Why is the particle-particle T-matrix exact for the Hubbard dimer with one electron, and what does GW give instead?

I am modelling dissociating H₂⁺ as a two-site Hubbard model with hopping t, on-site repulsion U and one spin-up electron, in the range t/U < 0.05. I want the energies at which a spin-down electron can be added, and their spectral weights. The particle-particle (pp) ladder is a subset of all diagrams, so how can it give these without error? And what happens to the GW spectrum of the same model as t → 0? I would like to see the frequency integrals done, with their signs.

Answer

The added electron has a single partner to scatter from, and the repeated scattering of one pair is what the ladder sums. To prove that nothing is missing, I will compute the Green's function once by diagonalisation and once from the ladder, and show that the two are the same function. The same tools then give GW.

1. Model and conventions

Set ħ = 1 and take zero temperature. Each of two fixed nuclei, i = 1, 2, carries one orbital of energy ε₀. The orbitals are orthonormal, and electrons interact when they are on the same site. With annihilation operators d_iσ and n_iσ = d†_iσ d_iσ,

H = H₀ + V,
H₀ = ε₀ ∑_iσ n_iσ − t ∑_σ (d†_1σ d_2σ + d†_2σ d_1σ),
V = U ∑_i n_i↑ n_i↓,   (1)

where t > 0 and U > 0. The bonding and antibonding operators b_σ = (d_1σ + d_2σ)/√2 and a_σ = (d_1σ − d_2σ)/√2 diagonalise H₀, with energies

ε_b = ε₀ − t,   ε_a = ε₀ + t.

The reference state is |Ψ⟩ = b†_↑|vac⟩. Since V vanishes on one-electron states, |Ψ⟩ is an eigenstate of both H₀ and H, with energy ε_b. The numbers of up and down electrons are conserved separately, and |Ψ⟩ is the nondegenerate lowest state with one up electron and no down electron.

For an orbital k = b or a, the time-ordered Green's function in frequency space is

G_kσ(ω) = ⟨Ψ| k_σ (ω + ε_b − H + iη)⁻¹ k†_σ |Ψ⟩ + ⟨Ψ| k†_σ (ω − ε_b + H − iη)⁻¹ k_σ |Ψ⟩,   (2)

with η → 0⁺. The poles of the first term are the addition energies, and the residues are their weights. Setting U = 0 gives the bare functions, which I call g:

g_b↑ = 1/(ω − ε_b − iη),   g_a↑ = 1/(ω − ε_a + iη),
g_b↓ = 1/(ω − ε_b + iη),   g_a↓ = 1/(ω − ε_a + iη).   (3)

The occupied level b↑ has its pole above the real axis, and the three empty levels have theirs below. The self-energy is defined by Dyson's equation G⁻¹ = g⁻¹ − Σ, so it includes the Hartree term. Both approximations below are built from the bare lines (3), and Dyson's equation is then solved once.

Three pieces of algebra will be used repeatedly.

First, exchanging the sites is a symmetry, so each site matrix X that occurs has X₁₁ = X₂₂ and X₁₂ = X₂₁. Its even and odd eigenvalues are X_e = X₁₁ + X₁₂ and X_o = X₁₁ − X₁₂. For G, g and Σ these are the b and a components. In a matrix product the eigenvalues multiply. For an element-by-element product M_ij = X_ij Y_ij, substituting X₁₁ = (X_e + X_o)/2 and X₁₂ = (X_e − X_o)/2 gives

M_e = (X_e Y_e + X_o Y_o)/2,   M_o = (X_e Y_o + X_o Y_e)/2.   (4)

Second, closing the contour in the upper half-plane gives, for real x and y,

∫ dω/2π 1/[(ω − x − iη)(ω − y + iη)] = i/(x − y + 2iη).   (5)

If both poles lie on the same side of the axis, the contour can be closed on the other side and the integral is zero. From here on I write η for any positive multiple of η.

Third, the spin-down Green's functions will have the form

G(ω) = 1/[ω − A − R/(ω − B)] = (ω − B)/[(ω − A)(ω − B) − R],   (6)

with R > 0 and ω standing for ω + iη. The roots of the quadratic denominator and the residues at them are

ω± = (A + B ± D)/2,   Z± = ½[1 ± (A − B)/D],   D = √((A − B)² + 4R).   (7)

The weights add to 1. The mean of the two-peak spectrum is Z₊ω₊ + Z₋ω₋ = A, and its variance is Z₊Z₋D² = R.

2. The exact Green's function

The spin-up part is immediate. Removing the electron leaves the vacuum, and adding a second up electron gives a state on which V vanishes. Hence G↑ = g↑ and Σ↑ = 0.

For spin down there is nothing to remove, so the second term of (2) vanishes. The first term needs H on the four states with one electron of each spin. Write |kl⟩ for the state with the up electron in orbital k and the down electron in orbital l, and |11⟩, |22⟩ for the doubly occupied sites. Then

V = U (|11⟩⟨11| + |22⟩⟨22|).

The states |bb⟩ and |aa⟩ have overlap ½ with both |11⟩ and |22⟩. The states |ba⟩ and |ab⟩ have overlap ½ with |11⟩ and −½ with |22⟩. Each matrix element of V within one of these pairs is therefore U/2, and the elements between the pairs vanish. H splits into two blocks, listed by rows:

on |bb⟩, |aa⟩:   [ 2ε_b + U/2,  U/2 ],  [ U/2,  2ε_a + U/2 ],
on |ba⟩, |ab⟩:   [ ε_a + ε_b + U/2,  U/2 ],  [ U/2,  ε_a + ε_b + U/2 ].

Adding a down electron to b produces |bb⟩, and adding it to a produces |ba⟩, up to a sign that cancels in (2). So G_b↓ and G_a↓ are the upper left elements of the inverse of ω + ε_b − H in the first and second block. For a symmetric 2 × 2 matrix with diagonal elements p, q and off-diagonal element s, that element is 1/(p − s²/q). This gives G_k↓ = 1/(ω − ε_k − Σ_k↓) with

Σ_b↓(ω) = U/2 + (U²/4)/(ω − ε₀ − 3t − U/2 + iη),
Σ_a↓(ω) = U/2 + (U²/4)/(ω − ε₀ − t − U/2 + iη),   (8)

where I used 2ε_a − ε_b = ε₀ + 3t.

Both Green's functions have the form (6) with R = U²/4. For the bonding one, A = ε₀ − t + U/2 and B = ε₀ + 3t + U/2, so A − B = −4t and D equals

c = √(U² + 16t²).

For the antibonding one, A = B = ε₀ + t + U/2 and D = U. Equation (7) gives the four addition energies and their weights:

b:   ω = ε₀ + t + (U − c)/2,   Z = ½(1 + 4t/c),
b:   ω = ε₀ + t + (U + c)/2,   Z = ½(1 − 4t/c),
a:   ω = ε₀ + t,   Z = ½,
a:   ω = ε₀ + t + U,   Z = ½.   (9)

3. Summing the ladder

The zero-temperature Feynman rules assign iG to a line, −iU to an interaction and −1 to a closed fermion loop. The interaction (1) joins an up line to a down line on the same site. A pair therefore enters each rung on one site, and the ladder sum T is a 2 × 2 site matrix that depends on the total frequency Ω of the pair.

The ladder is one rung, or one rung followed by two lines and another ladder. The second term carries the factor (−i)(i)(i)(−i) = 1, against −i for T itself and for the single rung. Dividing by −i gives

T(Ω) = U + U Π(Ω) T(Ω),
Π_ij(Ω) = i ∫ dω/2π g_ij↑(ω) g_ij↓(Ω − ω).   (10)

By (4), Π is made of integrals over one up orbital and one down orbital l. As a function of ω, the down line is

g_l↓(Ω − ω) = −1/(ω − Ω + ε_l − iη),

with its pole above the axis for both l. If the up line is g_b↑, its pole is also above the axis and the integral vanishes. This is Pauli blocking of the occupied level. If the up line is g_a↑, equation (5) gives

i ∫ dω/2π g_a↑(ω) g_l↓(Ω − ω) = 1/(Ω − ε_a − ε_l + iη).

There is no hole-hole term, because no down level is occupied. The pair (a↑, a↓) is even and the pair (a↑, b↓) is odd, so

Π_e = ½/(Ω − 2ε_a + iη),   Π_o = ½/(Ω − ε_a − ε_b + iη).   (11)

In each channel (10) is now a scalar equation with solution T = U/(1 − UΠ). For Π = ½/Δ this is UΔ/(Δ − U/2) = U + (U²/2)/(Δ − U/2). Hence

T_e(Ω) = U + (U²/2)/(Ω − 2ε_a − U/2 + iη),
T_o(Ω) = U + (U²/2)/(Ω − ε_a − ε_b − U/2 + iη).   (12)

Each channel has one pole, and it lies below the real axis.

4. The T-matrix self-energy

The spin-down self-energy is obtained by closing the up line of the ladder into a loop. The exchange way of closing it would need a line that turns spin up into spin down, and such a line is zero. The rules give −iΣ as the integral of (−1)(−iT)(ig), that is

Σ_ij↓(ω) = −i ∫ dω′/2π exp(iω′0⁺) T_ij(ω + ω′) g_ji↑(ω′).   (13)

The exponential fixes the equal-time ordering in the first-order term and makes us close the contour in the upper half-plane. Neither T nor g_a↑ has a pole there. The one enclosed pole is that of g_b↑, at ω′ = ε_b + iη, and its residue in g_ji↑ is ½ for all i and j. The factor 2πi/2π from the contour cancels the prefactor −i, leaving

Σ_ij↓(ω) = ½ T_ij(ω + ε_b).

Taking the even and odd eigenvalues and inserting (12),

Σ_b↓ = ½ T_e(ω + ε_b) = U/2 + (U²/4)/(ω − ε₀ − 3t − U/2 + iη),
Σ_a↓ = ½ T_o(ω + ε_b) = U/2 + (U²/4)/(ω − ε₀ − t − U/2 + iη).   (14)

This is (8), term for term.

For spin up, the loop in (13) is a down line. Then the integrand has no pole in the upper half-plane, and Σ↑ = 0, again as in section 2.

The pp T-matrix built from bare lines thus gives the exact self-energy for both spins, for the Hamiltonian (1) in the state |Ψ⟩ and for all t > 0 and U > 0. Dyson's equation then returns the four energies and weights (9). No expansion in t/U was made.

5. Why nothing is missing

Among the four two-electron states, let P project on |bb⟩ and |ba⟩, in which the up electron is still in its initial orbital. Let Q = 1 − P project on |ab⟩ and |aa⟩. Both projectors commute with H₀. Block inversion gives, within the range of P,

P(Ω − H)⁻¹P = [Ω − H₀ − PVP − PVQ (Ω − H₀ − QVQ)⁻¹ QVP]⁻¹.

At Ω = ω + ε_b the left side is G↓, and Ω − H₀ acting on |bk⟩ is ω − ε_k, the inverse of g_k↓. The remaining terms are therefore the exact self-energy. Expanded in powers of V they read

Σ↓ = P (V + VKV + VKVKV + …) P,   K = Q (Ω − H₀)⁻¹.

Each V projects on the doubly occupied sites, so K enters through its elements ⟨ii|K|jj⟩. With the overlaps ±½ of section 2 these are

¼/(Ω − 2ε_a) ± ¼/(Ω − ε_a − ε_b),

with the upper sign for i = j. By (11) this is Π_ij. The exact series is thus the ladder series, order by order in U, and the other self-energy diagrams with bare lines must sum to zero at each order. The pair states |bb⟩ and |ba⟩, which Pauli blocking removed from Π, are the ones that Dyson's equation puts between successive factors of Σ.

The premise of bare lines matters. Suppose the lines in (10) and (13) carried the Hartree potential of (1), which is U/2 for spin down and zero for spin up. The poles of Π, T and Σ would all move up by U/2. At t → 0 we would have A = ε₀ + U/2, B = ε₀ + U and R = U²/4, and (7) would give the poles ε₀ + U(3 ± √5)/4. These differ from the limits ε₀ and ε₀ + U of (9).

6. GW for the same state

I define GW with a spin-independent interaction v_ij = U δ_ij, as for a Coulomb interaction. This corresponds to writing

V = (U/2) ∑_i ∑_σσ′ d†_iσ d†_iσ′ d_iσ′ d_iσ,

which is the same operator as in (1), because the terms with σ = σ′ vanish. The bare polarisability χ, the screened interaction W in the random-phase approximation and the self-energy are

χ_ij(ν) = −i ∑_σ ∫ dω/2π g_ijσ(ω + ν) g_jiσ(ω),
W = v + v χ W,
Σ_ij↓(ω) = (U/2) δ_ij + i ∫ dν/2π exp(iν0⁺) g_ij↓(ω + ν) W_ij(ν).   (15)

The first term of Σ is the Hartree potential of half an electron per site.

By (5), a bubble needs one pole on each side of the axis, so it must contain g_b↑ and g_a↑. That combination is odd. Using (4) and ε_a − ε_b = 2t,

χ_e = 0,
χ_o = ½[1/(ν − 2t + iη) − 1/(ν + 2t − iη)] = 2t/(ν² − 4t²),

where the last form omits η. It follows that W_e = U and

W_o = U/(1 − Uχ_o) = U + 2tU²/(ν² − ν₀²),   ν₀ = √(4t² + 2tU).

In partial fractions, with the time-ordered position of the poles restored,

W_o = U + (tU²/ν₀) [1/(ν − ν₀ + iη) − 1/(ν + ν₀ − iη)].   (16)

Now close the contour of (15) in the upper half-plane. The down line has no pole there, so the constant part of W contributes nothing: there is no exchange term for spin down. The pole of W_o at ν = −ν₀ + iη contributes, by (5),

i ∫ dν/2π g_l↓(ω + ν) (W_o − U) = (tU²/ν₀)/(ω − ε_l − ν₀ + iη).

Rule (4) supplies a factor ½ and pairs the odd W with the orbital of opposite parity. The result is

Σ_b↓(ω) = U/2 + R_GW/(ω − ε_a − ν₀ + iη),
Σ_a↓(ω) = U/2 + R_GW/(ω − ε_b − ν₀ + iη),
R_GW = tU²/(2ν₀) = (U²/4) √(2t/(U + 2t)).   (17)

The GW Green's functions therefore have the form (6), with R = R_GW and

b:   A = ε₀ − t + U/2,   B = ε₀ + t + ν₀,
a:   A = ε₀ + t + U/2,   B = ε₀ − t + ν₀.   (18)

The values of A are the same as in section 2, so GW gives the correct mean of each orbital spectrum. The variance R is too small by the factor √(2t/(U + 2t)).

7. The dissociation limit

Fix the state |Ψ⟩ at t > 0, and then let t → 0 at constant U and ε₀. The spin-down spectral function on one site is

S(ω) = −(1/π) Im G₁₁↓(ω),   G₁₁↓ = (G_b↓ + G_a↓)/2,

so each pole enters S with half its orbital weight Z.

For the T-matrix, c → U in (9). The two lower poles merge at ε₀, the two upper ones merge at ε₀ + U, and each Z tends to ½. Hence

T-matrix:   S(ω) → ½ δ(ω − ε₀) + ½ δ(ω − ε₀ − U).   (19)

In |Ψ⟩ the up electron is on a given site with probability ½. An electron added to that site finds it empty and costs ε₀, or finds it occupied and costs ε₀ + U.

For GW, ν₀ → 0 and R_GW → 0, while A − B → U/2 in both orbitals. By (7) the upper pole tends to A and its weight tends to 1. The lower pole tends to ε₀. Expanding (7) to first order in R gives its weight as R/(A − B)², which is √(2t/U) to leading order in t/U and vanishes in the limit. Hence

GW:   S(ω) → δ(ω − ε₀ − U/2).   (20)

The self-energy has reduced to the Hartree term, and the single peak lies at the average of the two true addition energies.

The loss of the variance can be traced to the chain of bubbles. The one-electron system has the excitation energy 2t. In (16) the up electron's bubble is coupled to itself through the equal-spin part of v, which raises this energy to ν₀ and multiplies the residue U²/4 by 2t/ν₀.

The spin-independent v is accordingly a premise of (20). With the opposite-spin interaction alone, the bubbles in a chain would have to alternate in spin. The down bubble is zero, so the chain would stop after one bubble, and ν₀ would be replaced by 2t, giving R = U²/4. At t → 0 equation (7), with A = ε₀ + U/2 and B = ε₀, would then give the poles ε₀ + U(1 ± √5)/4, which also differ from (19).

8. Numbers for a stretched H₂⁺ model

Take the assumed model parameters U = 10 eV and t = 0.02 eV, so that t/U = 0.0020, below 0.05. The results belong to the model (1) with these parameters. Energies are measured from ε₀.

Here c = 10.00032 eV. The T-matrix poles (9), which are also those of the direct diagonalisation, are

b:   ω = 0.0198 eV,   Z = 0.504
a:   ω = 0.0200 eV,   Z = ½
a:   ω = 10.0200 eV,   Z = ½
b:   ω = 10.0202 eV,   Z = 0.496

In the site spectrum the lower pair carries the weight 0.502 and the upper pair 0.498.

For GW, ν₀ = 0.634 eV and R_GW = 1.58 eV². Equations (7) and (18) give

a:   ω = 0.281 eV,   Z = 0.066
b:   ω = 0.315 eV,   Z = 0.068
b:   ω = 5.318 eV,   Z = 0.932
a:   ω = 5.353 eV,   Z = 0.934

The lower GW pair carries the site weight 0.067, to be compared with the leading-order value √(2t/U) = 0.063. The standard deviation √R of each orbital spectrum is 5 eV for the T-matrix and 1.26 eV for GW. The upper GW pair holds the site weight 0.933 and lies within U/10 of U/2, in the middle of the interval from 0.02 eV to 10.02 eV, inside which the exact spectrum has no pole.

The approach to the dissociation limits (19) and (20) is seen in the site spectrum S(ω), plotted for U = 10 eV and t = 0.02 eV with each pole drawn as a Lorentzian of half-width 1.0 eV, so that each pair of poles appears as one peak. The T-matrix, which is exact, gives two peaks of almost equal weight near ε₀ and ε₀ + U. GW puts the weight 0.933 into one peak near ε₀ + U/2 and leaves only 0.067 in a satellite near ε₀, which disappears as t → 0.

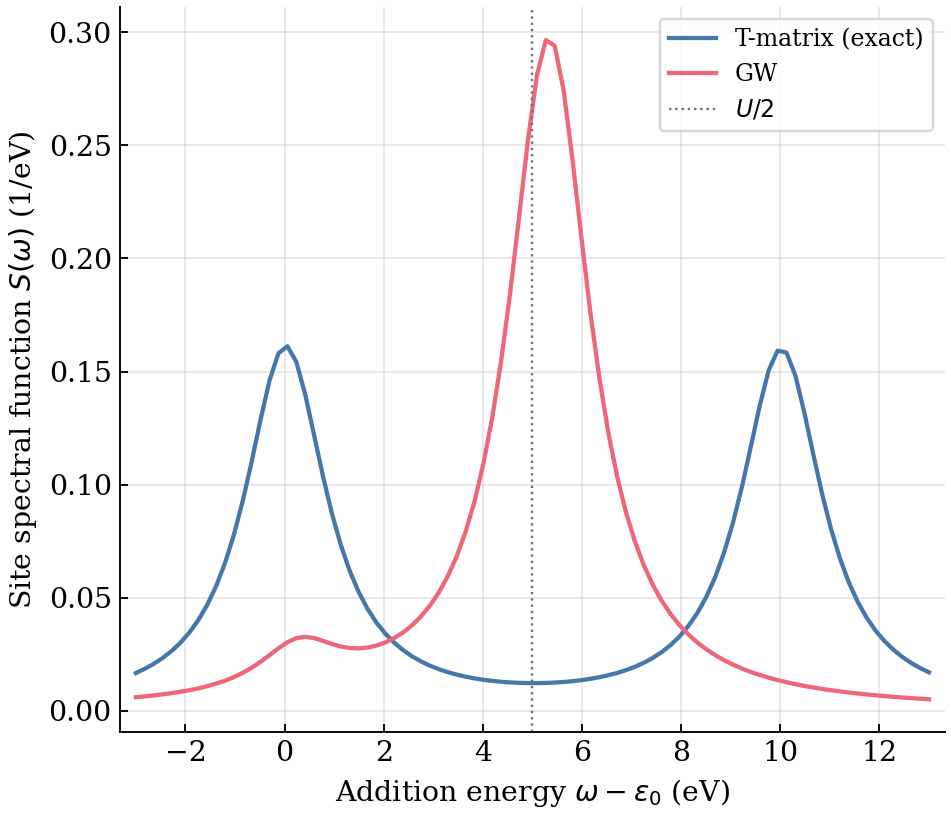

